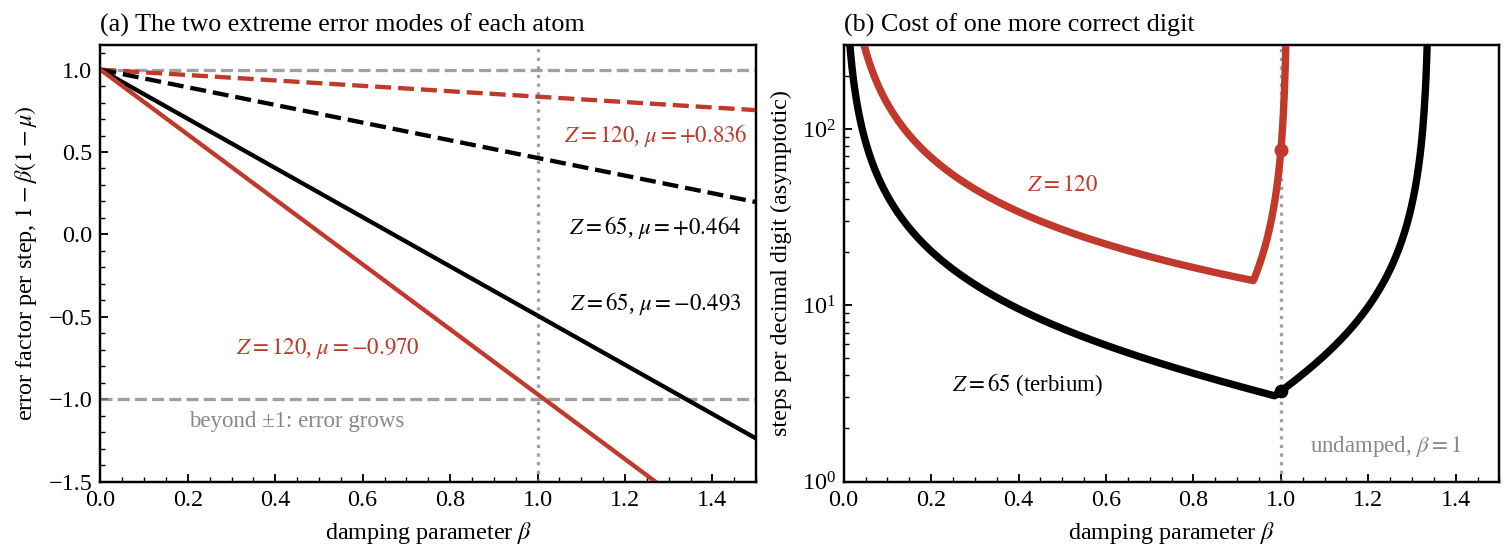

**Emeka:** The red dot in (b) sits so high because the updates are too timid. I'd push $\beta$ beyond 1.

**Leilani:** I read it the other way: they're too bold. I'd reduce $\beta$.

**Emeka:** Let's agree on the algorithm first. We have a Dirac matrix for one electron at a point nucleus, and we want a matrix $R$ that separates the electron states from the negative-energy ones. A fixed-point map $G$ improves $R$ step by step, and we mix old and new: $R \leftarrow (1-\beta)R + \beta G(R)$.

**Leilani:** Yes. Near the solution, an undamped step multiplies each error mode by its own $\mu$. Mixing turns that into $1-\beta(1-\mu)$, the lines in (a).

**Emeka:** Then look at the dashed red line. At $\beta=1$ it still keeps 84% of its error, with the same sign. That's creeping, and a larger $\beta$ lowers it.

**Leilani:** If that mode set the pace, a digit would cost $-1/\log_{10}0.836 \approx 13$ steps. Read the height of the red dot.

**Emeka:** Far more than 13. So another mode is in charge.

**Leilani:** Follow the dotted line in (a) down to the solid red line. It has almost reached the lower grey boundary. That error flips sign at every step and hardly shrinks. Your larger $\beta$ would carry it across, and the iteration would diverge.

**Emeka:** Agreed, too bold. But reducing $\beta$ makes my creeping mode worse.

**Leilani:** Only slightly. Compare the slopes: $-(1-\mu)$ is $-1.97$ for the solid line and $-0.164$ for the dashed one. A small cut in $\beta$ tames the flipping mode twelve times faster than it hurts the creeping one.

**Emeka:** Until both have the same magnitude. That must be the kink in (b), near $\beta=0.94$. The factor there is $1-0.94\times0.164\approx0.846$, about 14 steps per digit. So damping can't do much better than my creeping mode alone would allow.

**Leilani:** And for terbium?

**Emeka:** At $\beta=1$ the two black lines are already almost equally far from zero, on opposite sides. The kink nearly coincides with the dot, so there's hardly anything to gain.

**Leilani:** Now suppose you don't know the best $\beta$ for $Z=120$. On which side would you rather miss it?

**Emeka:** The left. The right branch is a wall. If I go horizontally left from the red dot until I meet the curve again… I could take less than a quarter of the full step and still pay no more per digit.

**Leilani:** Just don't carry the red numbers over to another basis. These come from 24 Gaussians. With 32, the largest $|\mu|$ at $Z=120$ is 1.025, and the undamped iteration no longer converges.

**Emeka:** So I should find the extreme $\mu$ values again before choosing $\beta$.